# Leading two-loop logarithms of the Lamb shift: $B_{63}$ and $B_{62}$

## Conventions and premises

An electron of mass $m$ is bound to a point nucleus of infinite mass by $V=-Z\alpha/r$, with $Z\alpha\ll1$ and fixed principal quantum number $n$. The units are $\hbar=c=1$, with $e^2=4\pi\alpha$. The unperturbed states $\phi$ are Schrödinger states with

$$a=\frac1{mZ\alpha},\qquad E_n=-\frac1{2ma^2n^2},\qquad |\phi(0)|^2=\frac{\delta_{l0}}{\pi n^3a^3}.$$

The symbol $\psi$ denotes the digamma function and $\gamma$ Euler's constant. The two-loop shift of order $\alpha^2(Z\alpha)^6$ is written

$$\Delta E=U_n\left[B_{63}L^3+B_{62}L^2+O(L)\right],\qquad U_n=\left(\frac\alpha\pi\right)^2\frac{(Z\alpha)^6m}{n^3},\qquad L=\ln(Z\alpha)^{-2}.$$

We work in the logarithmic approximation defined by three premises.

1. Vacuum modes with frequencies $\epsilon<\omega<m$ displace the electron as they would displace a free nonrelativistic particle in the dipole approximation. Other modes are omitted.
2. The cutoff $\epsilon$ is the electron's energy scale at the vertex concerned. It is $q^2/m$ if the vertex leads to an intermediate momentum $q>1/a$, and $1/(ma^2)$ otherwise. The logarithm $\lambda=\ln(m/\epsilon)$ is therefore $\lambda(q)=2\ln(m/q)$ above $1/a$ and $L$ below.
3. Electron momenta are cut off at $q\sim m$, or distances at $r\sim1/m$. In a short-distance expansion, a finite term takes $\lambda=L$, and a term in $\ln r$ is written as a momentum integral containing $\lambda(q)$. A term in $1/r$ exceeds a finite one by the factor $a/r\sim1/(Z\alpha)$, so it is assigned to order $(Z\alpha)^5$ and dropped.

These premises leave one constant in $B_{62}$ open. Problem 5 fixes it with a stated input.

## Problem 1. The smeared Coulomb potential

Average $V$ over the displacements caused by the vacuum field, and identify the energy shifts of order $\alpha^2$.

**Solution.** A mode of frequency $\omega$ and field $\mathcal E_\omega$ produces a displacement of magnitude $e\mathcal E_\omega/(m\omega^2)$. The vacuum spectrum is $\langle\mathcal E^2\rangle=\int\omega^3\,d\omega/(2\pi^2)$, so

$$\langle\delta r^2\rangle=\frac{2\alpha}{\pi m^2}\int_\epsilon^m\frac{d\omega}{\omega}=6s,\qquad s=\frac{\alpha\lambda}{3\pi m^2}.$$

The modes are independent oscillators in their ground states, so the displacement is Gaussian and isotropic. Each Fourier component of $V$ is multiplied by $\langle e^{i\mathbf q\cdot\delta\mathbf r}\rangle=e^{-sq^2}$, which turns $V$ into $e^{s\nabla^2}V$. With $\nabla^2V=4\pi Z\alpha\,\delta^3(\mathbf r)$, the expansion through $s^2$ is

$$e^{s\nabla^2}V=V+g\,\delta^3(\mathbf r)+2\pi Z\alpha\,s^2\,\nabla^2\delta^3(\mathbf r),\qquad g=\frac{4\alpha(Z\alpha)}{3m^2}\,\lambda. \tag{1}$$

In first order the contact potential $g\,\delta^3$ gives the one-loop logarithm $\frac43\frac\alpha\pi(Z\alpha)^4mL\,\delta_{l0}/n^3$. Two shifts are of order $\alpha^2$: the contact potential in second order, and the last term of (1) in first order.

## Problem 2. The reduced Green function near the nucleus

For constant $g$, the second-order shift is $g^2|\phi(0)|^2\,\bar G_n(r\to0)$, where

$$\bar G_n(r)=\sum_{k\ne n}\frac{\phi_k(r)\,\phi_k^*(0)}{E_n-E_k}$$

runs over the S states, including the continuum. Expand $\bar G_n$ at small $r$.

**Solution.** Put $E=-1/(2ma^2\nu^2)$ and let $H$ be the Coulomb Hamiltonian. The decaying solution of $(E-H)G=\delta^3(\mathbf r)$ is a Whittaker function:

$$G=-\frac{m}{2\pi r}\,\Gamma(1-\nu)\,W_{\nu,1/2}(z),\qquad z=\frac{2r}{\nu a}.$$

Its expansion at small argument is

$$\Gamma(1-\nu)W_{\nu,1/2}(z)=1-\nu z\left[\ln z+\psi(1-\nu)+2\gamma-1+\frac1{2\nu}\right]+O(z^2\ln z).$$

Omitting terms that vanish with $r$, we obtain

$$G=-\frac m{2\pi r}+\frac m{\pi a}\left[\ln\frac{2r}{\nu a}+\psi(1-\nu)+2\gamma-1+\frac1{2\nu}\right].$$

Now set $\nu=n+\eta$. The reflection formula gives $\psi(1-\nu)=\psi(\nu)+\pi\cot\pi\nu=1/\eta+\psi(n)+O(\eta)$. The term of the state $nS$, which must be removed, is

$$\frac{|\phi(0)|^2}{E-E_n}=\frac m{\pi a}\left[\frac1\eta+\frac3{2n}+O(\eta)\right].$$

The poles cancel in the difference, and $\eta\to0$ leaves

$$\bar G_n(r)=-\frac m{2\pi r}+\frac m{\pi a}\left[\ln\frac{2r}a+2\gamma-1+\psi(n)-\ln n-\frac1n\right]. \tag{2}$$

Both singular terms are independent of $n$. The factor that multiplies the square bracket in the energy is

$$g^2|\phi(0)|^2\,\frac m{\pi a}=\frac{16}9\,U_n\,\lambda^2\,\delta_{l0}. \tag{3}$$

## Problem 3. The cubic logarithm

Write the term $\ln r$ of (2) as a momentum integral, and evaluate the iterated contact potential with the running logarithm $\lambda(q)$.

**Solution.** For $p\gg1/a$ the free propagator is $-2m/p^2$. One Coulomb interaction between two such propagators contributes to $G$ at the origin

$$-16\pi m^2Z\alpha\int\frac{d^3p\,d^3k}{(2\pi)^6}\,\frac1{p^2\,|\mathbf p-\mathbf k|^2\,k^2}=-\frac m{\pi a}\int\frac{dp}p\;\frac2{\pi^2}\int_0^\infty\frac{dx}x\ln\left|\frac{1+x}{1-x}\right|,$$

where $x=k/p$ and the angles have been integrated. The $x$ integral equals $\pi^2/2$. The remaining integral, taken from $1/a$ to $1/r$, gives $(m/\pi a)\ln(r/a)$, which is the logarithm of (2). The $x$ integral converges at both ends, so $k$ is of the order of $p$. To leading order in the logarithms, both vertices therefore carry $\lambda(p)$.

Split the momenta at $K/a$, where $K\gg1$ is independent of $n$ and $Z\alpha$. With $u=\ln(m/p)$ and (3), the upper range gives for an S state

$$\Delta E_{>}=-\frac{16}9U_n\int_0^{L/2-\ln K}(2u)^2\,du=-\frac8{27}U_n\,(L-2\ln K)^3.$$

In the lower range $\lambda=L$ to leading order, and (2) is taken at $r\sim a/K$:

$$\Delta E_{<}=\frac{16}9U_nL^2\left[-\ln K+\psi(n)-\ln n-\frac1n+C_1\right].$$

The constant $C_1$ is independent of $n$. Expanding the cube in $\Delta E_>$ produces $+\frac{16}9U_nL^2\ln K$, which cancels the $\ln K$ of $\Delta E_<$. Up to terms of order $L$, the sum is

$$\Delta E_{\rm it}=U_n\,\delta_{l0}\left\{-\frac8{27}L^3+\frac{16}9L^2\left[\psi(n)-\ln n-\frac1n+C_1\right]\right\}. \tag{4}$$

## Problem 4. The term quadratic in the smearing

Evaluate the last term of (1) in first order for every $l$.

**Solution.** Two integrations by parts move the Laplacian onto the density. With $\lambda=L$,

$$\Delta E_{\rm sm}=2\pi Z\alpha\,s^2\,\nabla^2|\phi|^2\Big|_{r\to0}=\frac29\,U_nL^2\;\pi n^3a^5\,\nabla^2|\phi|^2\Big|_{r\to0}. \tag{5}$$

For $l\ge2$ the density vanishes as $r^{2l}$, and the shift is zero.

For P states the normalised radial function begins as $br$, with $b^2=4(n^2-1)/(9n^5a^5)$. The angular average of the density is $b^2r^2/(4\pi)$, and its Laplacian is $3b^2/(2\pi)$. Hence

$$\Delta E_{\rm sm}(nP)=\frac4{27}\,\frac{n^2-1}{n^2}\,U_nL^2. \tag{6}$$

For S states take $\phi$ real. The Schrödinger equation gives $\nabla^2\phi^2=2\phi'^2-4m(E_n+Z\alpha/r)\phi^2$. Inserting $\phi=\phi(0)(1-r/a+\dots)$ yields

$$\nabla^2\phi^2=\frac1{\pi n^3a^5}\left[-\frac{4a}r+10+\frac2{n^2}+O(r/a)\right].$$

There is no $\ln r$, so this term adds nothing to $L^3$. Premise 3 removes the term in $1/r$. With $C_2$ collecting the part independent of $n$,

$$\Delta E_{\rm sm}(nS)=\frac{16}9\,U_nL^2\left[\frac1{4n^2}+C_2\right]. \tag{7}$$

## Problem 5. Assembling the coefficients

(a) Add the contributions, and show that the premises leave the constant in $B_{62}(nS)$ open.

(b) Find the contribution of vacuum polarisation. For $q\ll m$ the Uehling potential is the contact potential $-\frac{4\alpha(Z\alpha)}{15m^2}\delta^3(\mathbf r)$.

(c) Fix the constant. Take as an input, not derived here, the 1S coefficient of the complete two-loop self-energy without closed electron loops:

$$B_{62}^{\rm SE}(1S)=\frac{16}{27}-\frac{16}9\ln2. \tag{8}$$

**Solution.** (a) Equations (4) and (7) give

$$B_{62}(nS)=\frac{16}9\left[C+\psi(n)-\ln n-\frac1n+\frac1{4n^2}\right],\qquad C=C_1+C_2.$$

The premises specify the photon cutoffs as scales. A constant factor in a cutoff replaces $\lambda$ by $\lambda+\kappa$, and the integral of Problem 3, taken over the whole logarithmic range, becomes

$$-\frac{16}9\int_0^{L/2}(2u+\kappa)^2\,du=-\frac8{27}L^3-\frac89\kappa L^2-\frac89\kappa^2L. \tag{9}$$

The finite terms change from $L^2$ to $(L+\kappa)^2$, a change of order $L$. Thus $\kappa$ shifts $C$, while $B_{63}$, $B_{62}(nP)$ and the $n$ dependence of $B_{62}(nS)$ are unaffected.

(b) Adding the Uehling term to $g\,\delta^3$ amounts to $\kappa=-\frac4{15}\big/\frac43=-\frac15$. By (9) it contributes $B_{62}^{\rm VP}=\frac8{45}$ to every S state.

(c) The sum of (8) and $\frac8{45}$ is

$$B_{62}(1S)=\frac{16}9\left(\frac{13}{30}-\ln2\right).$$

Since $\psi(1)=-\gamma$, the bracket of part (a) equals $C-\gamma-\frac34$ at $n=1$. Comparison gives $C=\frac{71}{60}-\ln2+\gamma$. Under premises 1–3 and the input (8), the coefficients are

$$B_{63}=-\frac8{27}\,\delta_{l0},$$

$$B_{62}(nS)=\frac{16}9\left[\frac{71}{60}-\ln2+\gamma+\psi(n)-\ln n-\frac1n+\frac1{4n^2}\right],$$

$$B_{62}(nP)=\frac4{27}\,\frac{n^2-1}{n^2},\qquad B_{62}=0\quad(l\ge2).$$

The iterated contact potential supplies $B_{63}$ and the terms $\psi(n)-\ln n-1/n$. The term quadratic in the smearing supplies $1/(4n^2)$ and, through (6), the whole P-state coefficient.

How strongly does $B_{62}$ depend on the state? The points show it against $n$, with the constant fixed by the input (8) and vacuum polarisation included: the S-state coefficient is −0.462 at $n=1$, is positive from $n=2$ on, and rises along the connecting curve towards 1.90. The P series begins at $n=2$ with $\frac19$ and remains much smaller, approaching $\frac4{27}$.

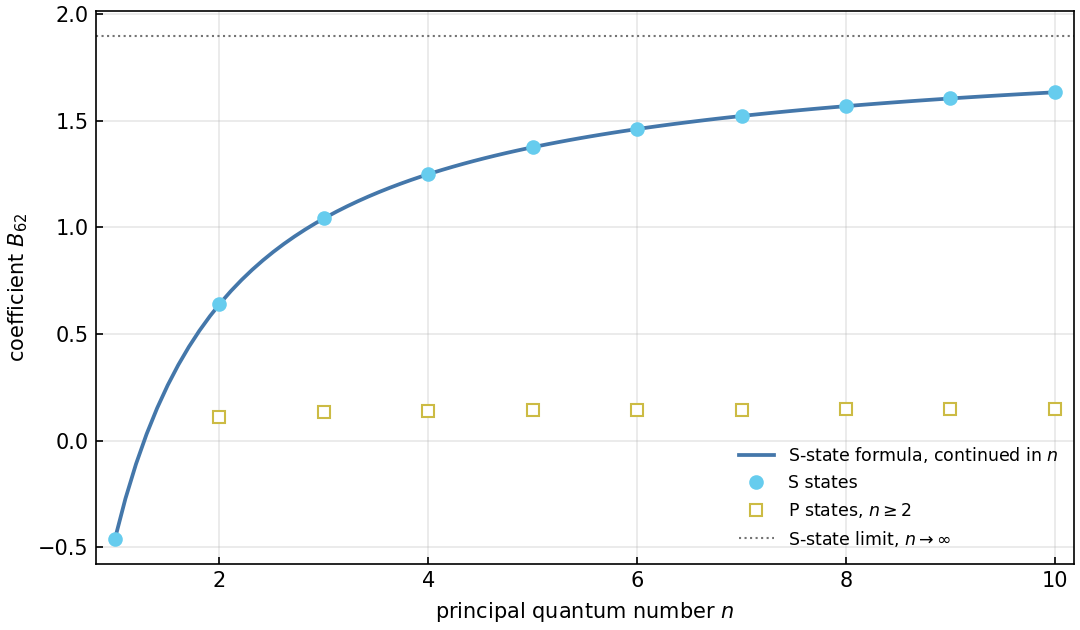

## Problem 6. Hydrogen 1S

Evaluate the two leading logarithms for the ground state of hydrogen, as frequencies.

**Solution.** Take $Z=1$, $n=1$ and the electron mass for $m$. The logarithm $L$ is 9.840. With ordinary units restored, the frequency corresponding to $U_1$ is $(\alpha/\pi)^2\alpha^6mc^2/h$, or 100.7 Hz. Each shift is the product of this frequency, a coefficient and a power of $L$.

| Term | Coefficient | Power of $L$ | Shift (kHz) |
|---|---|---|---|
| $B_{63}L^3$ | −0.2963 | 952.9 | -28.42 |
| $B_{62}^{\rm SE}L^2$, from the input (8) | −0.6397 | 96.84 | -6.24 |
| $B_{62}^{\rm VP}L^2$ | 0.1778 | 96.84 | 1.73 |

The last two rows combine to a coefficient $B_{62}(1S)$ of −0.4619 and a shift of -4.50 kHz. This shift has the same sign as the cubic term and is 0.158 times as large. Together the two logarithms lower the hydrogen 1S level by 32.9 kHz.